\section*{Marginals and overlap formula of the Wigner function}

\subsection*{Conventions and premises}

A particle moves in one dimension and its spin is left out. All integrals without limits run over the whole real line. A pure state is a normalised, square-integrable wave function $\psi(x)$. Its momentum amplitude is
\begin{equation}
\varphi(p)=\frac{1}{\sqrt{2\pi\hbar}}\int \psi(x)\,e^{-ipx/\hbar}\,dx ,
\label{eq:phi}
\end{equation}
and its Wigner function is
\begin{equation}
W_\psi(x,p)=\frac{1}{2\pi\hbar}\int \psi^*\!\left(x+\tfrac{y}{2}\right)\psi\!\left(x-\tfrac{y}{2}\right)e^{ipy/\hbar}\,dy .
\label{eq:W}
\end{equation}
By the Cauchy--Schwarz inequality the product of the two wave functions is integrable in $y$, so $W_\psi$ is defined at every point $(x,p)$.

A general state is a density operator
\begin{equation}
\rho=\sum_j w_j\,|\psi_j\rangle\langle\psi_j| ,\qquad w_j\ge 0,\qquad \sum_j w_j=1 ,
\label{eq:rho}
\end{equation}
with normalised $\psi_j$, and its Wigner function is $W_\rho=\sum_j w_jW_{\psi_j}$.

The two marginal formulas use three further premises on $\psi$: it is continuous, it is absolutely integrable, and $W_\psi(x,p)$ is absolutely integrable in $p$ for each $x$. The other results hold without them.

\subsection*{Statements}

\textbf{1. Reality and bound.} $W_\rho$ is real, does not depend on the decomposition chosen in \eqref{eq:rho}, and satisfies
\begin{equation}
|W_\rho(x,p)|\le \frac{1}{\pi\hbar}.
\label{eq:bound}
\end{equation}

\textbf{2. Marginals.} Under the further premises,
\begin{equation}
\int W_\psi(x,p)\,dp=|\psi(x)|^2,\qquad \int W_\psi(x,p)\,dx=|\varphi(p)|^2 .
\label{eq:marg}
\end{equation}

\textbf{3. Overlap.} For any two states $\rho_1$ and $\rho_2$ with Wigner functions $W_1$ and $W_2$,
\begin{equation}
\mathrm{Tr}(\rho_1\rho_2)=2\pi\hbar\iint W_1(x,p)\,W_2(x,p)\,dx\,dp .
\label{eq:overlap}
\end{equation}

\textbf{4. Purity.} Setting $\rho_1=\rho_2=\rho$ gives
\begin{equation}
\mathrm{Tr}(\rho^2)=2\pi\hbar\iint W_\rho(x,p)^2\,dx\,dp .
\label{eq:purity}
\end{equation}

\textbf{5. Orthogonal states.} If $\mathrm{Tr}(\rho_1\rho_2)=0$ and $W_1$ is strictly positive everywhere, then $W_2$ takes negative values. In particular, two orthogonal states cannot both have strictly positive Wigner functions.

\subsection*{Proof of statement 1}

For fixed $(x,p)$ define the operator $\Pi_{x,p}$ by
\begin{equation}
(\Pi_{x,p}\psi)(x')=e^{2ip(x'-x)/\hbar}\,\psi(2x-x') .
\label{eq:Pi}
\end{equation}
It reflects the wave function about $x$ and multiplies it by a phase, so it preserves the norm. Applying it twice gives
\begin{equation}
(\Pi_{x,p}^2\psi)(x')=e^{2ip(x'-x)/\hbar}\,e^{2ip(x-x')/\hbar}\,\psi(x')=\psi(x') .
\end{equation}
A norm-preserving operator that is its own inverse is unitary and equals its own adjoint. Hence $\Pi_{x,p}$ is both unitary and Hermitian.

Its expectation value follows with the substitution $x'=x+y/2$, $dx'=dy/2$:
\begin{equation}
\langle\psi|\Pi_{x,p}|\psi\rangle
=\frac12\int\psi^*\!\left(x+\tfrac y2\right)e^{ipy/\hbar}\,\psi\!\left(x-\tfrac y2\right)dy
=\pi\hbar\,W_\psi(x,p).
\end{equation}
Summing with the weights $w_j$ gives
\begin{equation}
W_\rho(x,p)=\frac{1}{\pi\hbar}\,\mathrm{Tr}(\rho\,\Pi_{x,p}) .
\label{eq:trace}
\end{equation}
The right-hand side contains $\rho$ alone and not its decomposition. It is real because $\Pi_{x,p}$ is Hermitian. Unitarity gives $|\langle\psi_j|\Pi_{x,p}|\psi_j\rangle|\le1$ for each $j$, and since the weights sum to one, \eqref{eq:bound} follows.

At the origin of phase space $\Pi_{0,0}$ is the parity operator. An even wave function therefore has $W_\psi(0,0)=1/(\pi\hbar)$ and an odd one has $W_\psi(0,0)=-1/(\pi\hbar)$, so both signs of the bound are attained.

\subsection*{Proof of statement 2}

\textbf{Position.} Fix $x$ and write
\begin{equation}
g_x(y)=\psi^*\!\left(x+\tfrac y2\right)\psi\!\left(x-\tfrac y2\right) .
\label{eq:g}
\end{equation}
Definition \eqref{eq:W} says that $2\pi\hbar\,W_\psi(x,p)$ is the Fourier transform $\int g_x(y)e^{ipy/\hbar}dy$. The function $g_x$ is continuous and integrable, and its transform is integrable in $p$ by premise. The Fourier inversion theorem then holds at every $y$:
\begin{equation}
g_x(y)=\int W_\psi(x,p)\,e^{-ipy/\hbar}\,dp .
\end{equation}
At $y=0$ the left-hand side is $\psi^*(x)\psi(x)$, which is the first formula in \eqref{eq:marg}.

\textbf{Momentum.} Introduce
\begin{equation}
a=x+\tfrac y2,\qquad b=x-\tfrac y2,\qquad y=a-b .
\label{eq:ab}
\end{equation}
The Jacobian determinant $\partial(a,b)/\partial(x,y)$ is $1\cdot(-\tfrac12)-\tfrac12\cdot1=-1$, so $dx\,dy=da\,db$. Since $\psi$ is absolutely integrable,
\begin{equation}
\iint |\psi(a)|\,|\psi(b)|\,da\,db=\left(\int|\psi(a)|\,da\right)^2<\infty ,
\end{equation}
and Fubini's theorem permits the integrals to be taken in any order. Therefore
\begin{equation}
\int W_\psi(x,p)\,dx
=\frac{1}{2\pi\hbar}\left(\int\psi^*(a)\,e^{ipa/\hbar}\,da\right)\left(\int\psi(b)\,e^{-ipb/\hbar}\,db\right).
\end{equation}
By \eqref{eq:phi} the two brackets are $\sqrt{2\pi\hbar}\,\varphi^*(p)$ and $\sqrt{2\pi\hbar}\,\varphi(p)$. Their product divided by $2\pi\hbar$ is $|\varphi(p)|^2$, the second formula in \eqref{eq:marg}.

\textbf{Normalisation and sign of $p$.} Integrating the first marginal over $x$ gives
\begin{equation}
\int\left(\int W_\psi(x,p)\,dp\right)dx=1 .
\end{equation}
If $\psi(x)$ is replaced by $e^{ip_0x/\hbar}\psi(x)$, the integrand of \eqref{eq:W} acquires the factor $e^{-ip_0y/\hbar}$, so $W_\psi(x,p)$ becomes $W_\psi(x,p-p_0)$. A boost by $+p_0$ thus moves the Wigner function by $+p_0$ along the momentum axis, in agreement with the sign in \eqref{eq:phi}.

\subsection*{Proof of statement 3}

\textbf{Pure states.} Let $\psi_1$ and $\psi_2$ be normalised, and let $g_1(x,y)$ and $g_2(x,y)$ be the corresponding products \eqref{eq:g}. With the variables \eqref{eq:ab},
\begin{equation}
\iint|g_j(x,y)|^2\,dx\,dy=\int|\psi_j(a)|^2da\int|\psi_j(b)|^2db=1 .
\end{equation}
For almost every $x$ the function $g_j(x,\cdot)$ is consequently square-integrable as well as integrable, and Plancherel's theorem applies to its Fourier transform $2\pi\hbar\,W_j(x,\cdot)$. For the transform with kernel $e^{ipy/\hbar}$ the theorem reads
\begin{equation}
(2\pi\hbar)^2\int W_1^*W_2\,dp=2\pi\hbar\int g_1^*(x,y)\,g_2(x,y)\,dy .
\label{eq:planch}
\end{equation}
Taking $\psi_1=\psi_2=\psi_j$ and integrating over $x$ shows that
\begin{equation}
\iint W_j^2\,dx\,dp=\frac{1}{2\pi\hbar} .
\label{eq:norm}
\end{equation}
So $W_1$ and $W_2$ are square-integrable on phase space, and their product is integrable. Because $W_1$ is real, the conjugation in \eqref{eq:planch} may be dropped. Integration over $x$ and the change of variables \eqref{eq:ab} yield
\begin{align}
2\pi\hbar\iint W_1W_2\,dx\,dp
&=\iint\psi_1(a)\,\psi_1^*(b)\,\psi_2^*(a)\,\psi_2(b)\,da\,db \nonumber\\
&=\langle\psi_2|\psi_1\rangle\langle\psi_1|\psi_2\rangle
=|\langle\psi_1|\psi_2\rangle|^2 .
\label{eq:pure}
\end{align}
This equals $\mathrm{Tr}(\rho_1\rho_2)$ for $\rho_j=|\psi_j\rangle\langle\psi_j|$.

\textbf{Mixed states.} Let $\rho_1=\sum_jw_j|\psi_j\rangle\langle\psi_j|$ and $\rho_2=\sum_kv_k|\chi_k\rangle\langle\chi_k|$. By \eqref{eq:norm} each pure-state Wigner function has the same norm $(2\pi\hbar)^{-1/2}$ in the space of square-integrable functions on phase space. As the weights sum to one, the series for $W_1$ and $W_2$ converge absolutely in that norm. The inner product is continuous, so it may be taken term by term:
\begin{equation}
2\pi\hbar\iint W_1W_2\,dx\,dp=\sum_{j,k}w_jv_k\,|\langle\psi_j|\chi_k\rangle|^2=\mathrm{Tr}(\rho_1\rho_2).
\end{equation}
This proves \eqref{eq:overlap}.

\subsection*{Proof of statements 4 and 5, and a minimum area}

Formula \eqref{eq:purity} is \eqref{eq:overlap} with equal arguments. For an equal mixture of $N$ orthonormal states it gives $\mathrm{Tr}(\rho^2)=N\cdot N^{-2}=1/N$.

For statement 5, suppose that $\mathrm{Tr}(\rho_1\rho_2)=0$, that $W_1>0$ everywhere, and that $W_2$ has no negative values. Then $W_1W_2\ge0$, while \eqref{eq:overlap} makes its integral zero. The product must vanish almost everywhere, and since $W_1$ vanishes nowhere, $W_2=0$ almost everywhere. By \eqref{eq:purity} this would give $\mathrm{Tr}(\rho_2^2)=0$. But $\rho_2$ is a positive operator of unit trace, so it has a nonzero eigenvalue and $\mathrm{Tr}(\rho_2^2)>0$. The contradiction shows that $W_2$ takes negative values.

The bound and the purity together limit how far a pure state can be concentrated. Let $A$ be the area of the set on which $W_\psi\ne0$. If $A$ is finite, then
\begin{equation}
1=2\pi\hbar\iint W_\psi^2\,dx\,dp\le 2\pi\hbar\,\frac{A}{(\pi\hbar)^2}=\frac{2A}{\pi\hbar},
\qquad\text{so}\qquad A\ge\frac{\pi\hbar}{2}.
\end{equation}
A phase-space density confined to a smaller area, which classical mechanics permits, is therefore not the Wigner function of a pure state.

\subsection*{Ground state of an infinite quantum well}

Let the well occupy $-L/2<x<L/2$. The ground state is
\begin{equation}
\psi(x)=\sqrt{\frac2L}\,\cos\frac{\pi x}{L}\quad\text{for }|x|<\frac L2,\qquad \psi(x)=0\ \text{otherwise}.
\end{equation}
Use the dimensionless variables
\begin{equation}
u=\frac xL,\qquad \kappa=\frac{pL}{\hbar},\qquad v=\frac yL,\qquad \lambda=1-2|u| .
\end{equation}
Both arguments $x\pm y/2$ lie inside the well when $|v|<\lambda$. For $|u|\ge1/2$ no such $v$ exists and $W_\psi=0$. Inside the well, the product formula for cosines gives
\begin{equation}
g_x=\frac1L\left[\cos(2\pi u)+\cos(\pi v)\right],\qquad |v|<\lambda .
\end{equation}
This is even in $v$, so the exponential in \eqref{eq:W} reduces to $\cos(\kappa v)$. With $dy=L\,dv$ the integral is elementary:
\begin{equation}
W_\psi=\frac{B(u,\kappa)}{2\pi\hbar},\qquad
B=\frac{2\cos(2\pi u)\sin(\kappa\lambda)}{\kappa}
+\frac{\sin[(\kappa+\pi)\lambda]}{\kappa+\pi}
+\frac{\sin[(\kappa-\pi)\lambda]}{\kappa-\pi},
\label{eq:B}
\end{equation}
where the values at $\kappa=0$ and $\kappa=\pm\pi$ are the limits.

The premises for the marginals are met. The wave function is continuous, because it vanishes at the walls, and it has bounded support. At $|v|=\lambda$ one has $\cos(\pi\lambda)=-\cos(2\pi u)$, so $g_x$ vanishes at the ends of its interval. Two integrations by parts then bound $|B|$ by a constant times $\kappa^{-2}$ at large $|\kappa|$, and $W_\psi$ is integrable in $p$. The marginals are
\begin{equation}
\int W_\psi\,dp=\frac2L\cos^2(\pi u),\qquad
\int W_\psi\,dx=\frac{4\pi L}{\hbar}\,\frac{\cos^2(\kappa/2)}{(\pi^2-\kappa^2)^2}.
\label{eq:wellmarg}
\end{equation}
The second expression is $|\varphi(p)|^2$, obtained from \eqref{eq:phi} with $\int_{-1/2}^{1/2}\cos(\pi u)\cos(\kappa u)\,du=2\pi\cos(\kappa/2)/(\pi^2-\kappa^2)$.

On the line $x=0$ one has $\lambda=1$ and $\sin(\kappa\pm\pi)=-\sin\kappa$, so \eqref{eq:B} becomes
\begin{equation}
\pi\hbar\,W_\psi(0,p)=\frac{\pi^2\sin\kappa}{\kappa(\pi^2-\kappa^2)} .
\label{eq:cut}
\end{equation}
For $2\pi<\kappa<3\pi$ the sine is positive and the denominator is negative. The Wigner function is negative there, although both marginals are nonnegative.

\textbf{A Gaussian test state.} To apply the overlap formula, take
\begin{equation}
\chi(x)=(\pi s^2)^{-1/4}\,e^{-x^2/(2s^2)} .
\end{equation}
Here $\chi(x+y/2)\chi(x-y/2)=(\pi s^2)^{-1/2}e^{-x^2/s^2-y^2/(4s^2)}$, and the Gaussian integral over $y$ gives
\begin{equation}
W_\chi(x,p)=\frac{1}{\pi\hbar}\exp\!\left(-\frac{x^2}{s^2}-\frac{p^2s^2}{\hbar^2}\right).
\end{equation}
It is strictly positive, so by statement 5 every state orthogonal to $\chi$ has a Wigner function with negative values. The first excited state of the well is an example: it is odd, hence orthogonal to the even $\chi$, and its Wigner function equals $-1/(\pi\hbar)$ at the origin.

With $r=s/L$ and $dx\,dp=\hbar\,du\,d\kappa$, the probability of finding the ground-state electron in the state $\chi$ is
\begin{equation}
P=|\langle\chi|\psi\rangle|^2
=\frac1\pi\int_{-1/2}^{1/2}du\int d\kappa\;B(u,\kappa)\,e^{-u^2/r^2-\kappa^2r^2}.
\label{eq:P}
\end{equation}

\subsection*{Numerical illustration}

Take an electron in the ground state of a well of width $L=$ 10 nm and a Gaussian test state with the assumed length $s=$ 2 nm. The electron mass does not enter, because \eqref{eq:B} contains $L$ and $\hbar$ alone.

The marginals \eqref{eq:wellmarg} give a position density of 0.200 nm$^{-1}$ at the centre of the well and, per unit wave number $p/\hbar$, a density of 1.29 nm at $p=0$. At $x=0$ and $p/\hbar=5\pi/(2L)=$ 0.785 nm$^{-1}$, formula \eqref{eq:cut} gives $\pi\hbar\,W_\psi=$ −0.0243, a negative value.

The wave number $p/\hbar$ is varied in the plot of $\pi\hbar\,W_\psi(0,p)$, with the position $x=0$ and the well width $L=$ 10 nm held fixed. Between the marked wave numbers $2\pi/L=$ 0.628 nm$^{-1}$ and $3\pi/L=$ 0.942 nm$^{-1}$ the curve lies below zero. It becomes negative again beyond $4\pi/L$, but the second dip is much shallower.

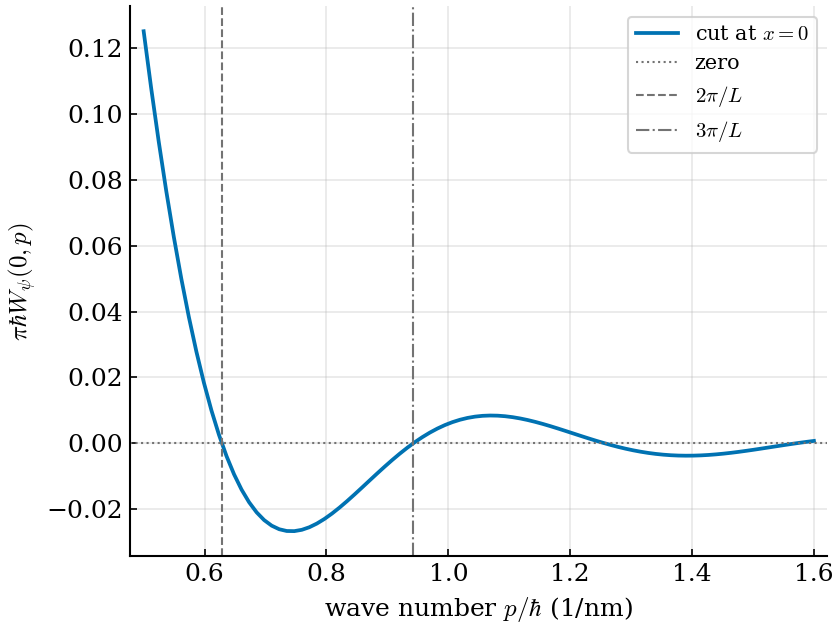

The phase-space integral \eqref{eq:P} gives $P=$ 0.96114. The squared inner product, computed from the two wave functions without any Wigner function, gives $P=$ 0.96114. The overlap formula thus reproduces the transition probability, with the negative regions of $W_\psi$ included in the integral.